Potassium with a frozen exchange difference: an office-hour problem

LECTURER: Here is the problem. Potassium metal is described with one valence electron per atom at r_s = 4.86. The sphere that holds one valence electron then has the radius R = r_s a0, where a0 is the Bohr radius. Exchange is treated in the local density approximation without spin polarisation, and correlation is left out. We model the rest as follows.

Valence: the density n_v is assumed uniform inside the sphere.

Core: one outer core shell is kept, with the assumed density

n_c(r) = N_c/(8πb³) · exp(−r/b),

where N_c = 8 electrons and b = 0.35 a0 are assumed parameters. Deeper shells and the cores of neighbouring atoms are left out.

Pseudopotential: it was unscreened at the reference density n_v, so it contains the fixed term V_x[n_c + n_v] − V_x[n_v]. Smoothing of the orbitals is left aside, so the same valence density enters the true and the pseudo calculation.

Change: the valence density rises uniformly by dn_v = δ n_v with δ = 0.05. The core and R stay as they are.

Find:
(a) the error of the exchange potential, true minus pseudo, to first order in dn_v;
(b) its value at r = 2 a0, at the radius where n_c = n_v, and at r = 4 a0;
(c) the first-order error in the energy of a valence state of constant amplitude in the sphere;
(d) what is left of (c) if a partial core density is kept in the exchange term. It equals n_c outside r₀ = 2 a0 and has the constant value n_c(r₀) inside.

Part (a): the formula

STUDENT: I object already. The core is frozen in both calculations, and n_c is the same before and after. Where would an error come from?

LECTURER: From the exchange potential, which is not additive. Try the Hartree potential first. What happens to its core part when n_v changes?

STUDENT: Nothing. It is linear in the density, so the core part and the valence part separate.

LECTURER: And the response to dn_v is the same in both calculations, so it cancels in the difference. Now exchange. The energy is

E_x = −(3/4)(3/π)^(1/3) E_h a0 ∫ n^(4/3) d³r,

with the Hartree energy E_h, and E_h a0 = e²/(4πε₀). Differentiate with respect to the density.

STUDENT: V_x(n) = −E_h a0 (3n/π)^(1/3). A cube root, so it isn't linear.

LECTURER: Write down both potentials after the change.

STUDENT: True: V_x(n_c + n_v + dn_v).
Pseudo: V_x(n_v + dn_v) + [V_x(n_c + n_v) − V_x(n_v)].
At dn_v = 0 they agree.

LECTURER: So the error starts at first order. With f_x = dV_x/dn,

ΔV = [f_x(n_c + n_v) − f_x(n_v)] dn_v,
f_x(n) = −(1/3)(3/π)^(1/3) E_h a0 n^(−2/3).

STUDENT: Inserting one into the other gives

ΔV = (1/3)(3/π)^(1/3) E_h a0 [n_v^(−2/3) − (n_c + n_v)^(−2/3)] dn_v.

The bracket is positive wherever there is core density. For dn_v > 0 the true potential lies above the pseudo one.

LECTURER: Yes, the pseudo potential is then too deep. Check the units: E_h a0 is energy times length, n^(−2/3) is length squared, and dn_v is one over length cubed. An energy remains. In Hartree atomic units the factor E_h a0 becomes 1.

STUDENT: But I don't believe the trend. Deep in the core, n_c is enormous. A few per cent of the valence density is a drop in the ocean there, so the error should vanish.

LECTURER: You have described the true potential correctly: f_x(n_c + n_v) tends to zero as n_c grows. Now look at the pseudo calculation. Which density does its exchange response see?

STUDENT: Only n_v. So it responds as if the ocean weren't there.

LECTURER: That unwanted response is the error. Take n_v^(−2/3) out of the bracket and use dn_v = δ n_v:

ΔV = ΔV_max · [1 − (1 + n_c/n_v)^(−2/3)],
ΔV_max = δ |V_x(n_v)|/3.

For n_c ≪ n_v the square bracket becomes (2/3) n_c/n_v, so the error fades in proportion to the core density. For n_c ≫ n_v it approaches 1.

STUDENT: So the error grows with n_c, but it has a ceiling, and the valence density alone sets that ceiling.

LECTURER: For a given δ, yes.

Part (b): numbers at three radii

STUDENT: One electron in a sphere of radius r_s a0 gives

n_v = 3/(4π r_s³ a0³) = 0.00208 a0⁻³ = 1.40 × 10²² cm⁻³.

The exchange potential of the valence density alone is

V_x(n_v) = −E_h a0 (3n_v/π)^(1/3) = −0.126 E_h = −3.42 eV.

The ceiling is therefore

ΔV_max = 0.05 × 3.42 eV / 3 = 57.0 meV.

LECTURER: Now the density ratio.

STUDENT: Dividing the core density by n_v, I get

n_c(r)/n_v = [N_c r_s³ a0³/(6b³)] exp(−r/b) = 3570 · exp(−r/b).

Setting it to 1 gives the crossover radius

r_eq = b ln(3570) = 2.86 a0 = 1.52 Å.

At that radius the square bracket is 1 − 2^(−2/3) = 0.370. The three results are:

r = 2 a0: n_c/n_v = 11.8, ΔV = 46.6 meV
r = r_eq: n_c/n_v = 1, ΔV = 21.1 meV
r = 4 a0: n_c/n_v = 0.0388, ΔV = 1.43 meV

LECTURER: Good. Equal densities already give more than a third of the ceiling.

STUDENT: Still, you linearised. A density change of 5.00 % isn't infinitesimal. How do I know that the first-order formula hasn't invented part of this?

LECTURER: Evaluate the four cube roots at r_eq without expanding them. There n_c + n_v = 2n_v, so

ΔV_full = −E_h a0 (3n_v/π)^(1/3) · [(2 + δ)^(1/3) − 2^(1/3) − (1 + δ)^(1/3) + 1].

STUDENT: That gives 20.5 meV, against 21.1 meV from the formula. The full value is lower.

LECTURER: The sign of that gap follows from the next derivative. Differentiate the error twice with respect to dn_v, at dn_v = 0:

−(2/9)(3/π)^(1/3) E_h a0 [n_v^(−5/3) − (n_c + n_v)^(−5/3)].

This is negative, so the error bends below its tangent when the valence density rises.

Part (c): the energy of a valence state

STUDENT: Those errors sit near the nucleus. The valence electron has the whole sphere to itself, so perhaps it barely notices.

LECTURER: Work it out. Take a normalised state of constant amplitude, ψ = Ω^(−1/2) with Ω = 4πR³/3, as the unperturbed state of the model. First-order perturbation theory gives its energy error as the expectation value of ΔV.

STUDENT: With |ψ|² constant, that is the average over the sphere:

Δε = (3/R³) ∫₀ᴿ ΔV(r) r² dr.

LECTURER: Insert ΔV(r) and integrate numerically.

STUDENT: Δε = 10.9 meV. True minus pseudo is positive, so the pseudo calculation puts this state too low by that amount. The average is well below the ceiling of 57.0 meV, so I was partly right.

LECTURER: Partly. Compare volumes. The sphere inside r_eq takes up (r_eq/R)³ = 20.4 % of the volume. What share of the integral comes from it?

STUDENT: 74.9 %. Most of the error comes from the region where the core density exceeds the valence density.

LECTURER: And if the valence density falls by the same small amount instead?

STUDENT: Then dn_v changes sign, and so does Δε. The pseudo state lies too high. So one pseudopotential errs in opposite directions on the two sides of its reference density. I can't repair that with a constant shift.

LECTURER: Right. A constant shift that cancels one error doubles the other, to first order.

Part (d): keeping a partial core

STUDENT: Then why not put n_c back into the exchange term and be done with it?

LECTURER: What would the formula say?

STUDENT: The pseudo calculation would use V_x(n_c + n_v + dn_v), the same expression as the true one. The error is zero at every r, without any linearisation.

LECTURER: It is. The price is that the steep core peak has to be represented. The partial core n_p of part (d) keeps the outer part of n_c and flattens the rest. Its highest value is n_c(r₀), smaller than n_c(0) by the factor exp(r₀/b) = 303.

STUDENT: But then you've falsified the density inside r₀, exactly where the core is densest. Surely the error comes back there.

LECTURER: Some of it does. Unscreen with n_p included, so that the fixed term is V_x[n_c + n_v] − V_x[n_p + n_v]. The same first-order step then gives

ΔV_p = [f_x(n_c + n_v) − f_x(n_p + n_v)] dn_v
= ΔV_max · [(1 + n_p/n_v)^(−2/3) − (1 + n_c/n_v)^(−2/3)].

STUDENT: Outside r₀ the two terms cancel. Inside, n_c exceeds n_p, so the bracket is positive. It is largest at r = 0, where n_c peaks.

LECTURER: How large is it there?

STUDENT: ΔV_p(0) = 10.2 meV. Without a partial core, the error at the same point is 56.8 meV. I see why: both densities in the bracket are now well above n_v, and f_x is weak at high density.

LECTURER: And the energy error?

STUDENT: The average runs over r < r₀ alone, still divided by the full sphere volume:

Δε_p = (3/R³) ∫₀^r₀ ΔV_p(r) r² dr = 0.369 meV,

down from 10.9 meV. That is less than a tenth of the earlier error, with a core density that is wrong at the centre.

The first-order error of the exchange potential, true minus pseudo, is plotted against r from the nucleus to the sphere radius R, without and with the partial core, for r_s = 4.86, δ = 0.05, N_c = 8 and b = 0.35 a0. Without the partial core, the error lies close to its ceiling near the nucleus and fades towards the edge of the sphere. With it, only a much smaller error near the nucleus is left, which falls to zero at r₀ = 2 a0 and stays there.

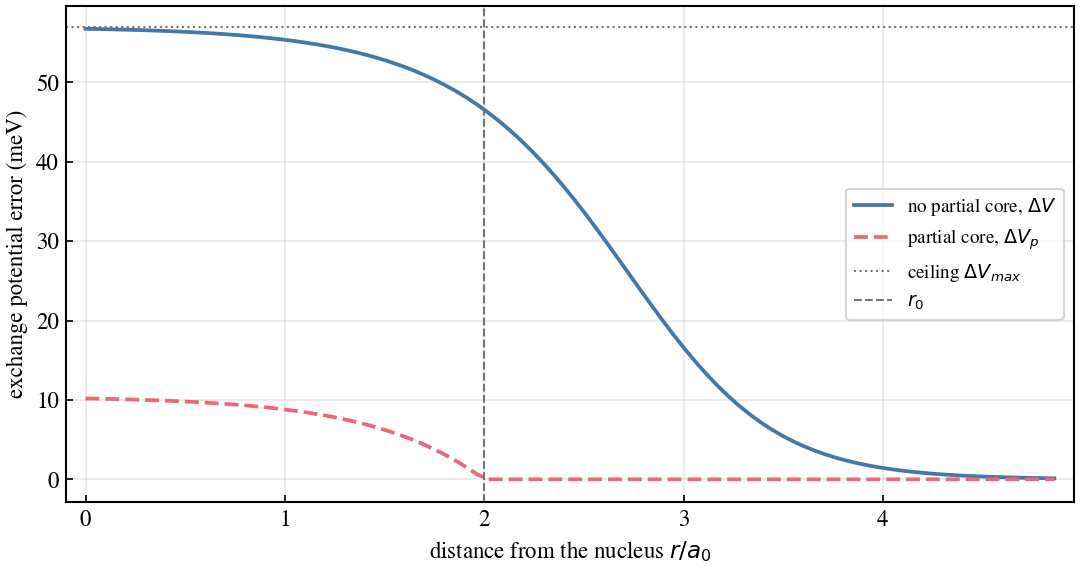

LECTURER: Now state the results with their premises.

STUDENT: For spin-unpolarised local exchange, a frozen core and a small valence change,

ΔV = (1/3)(3/π)^(1/3) E_h a0 [n_v^(−2/3) − (n_c + n_v)^(−2/3)] dn_v.

For the model of potassium with r_s = 4.86, the assumed core shell and a rise of 5.00 % in valence density:

(b) ΔV = 46.6 meV at 2 a0, 21.1 meV at r_eq = 2.86 a0, and 1.43 meV at 4 a0;
(c) Δε = 10.9 meV;
(d) Δε_p = 0.369 meV with the partial core.

The numbers belong to the model core, since N_c and b were assumed. The formula holds for any core density.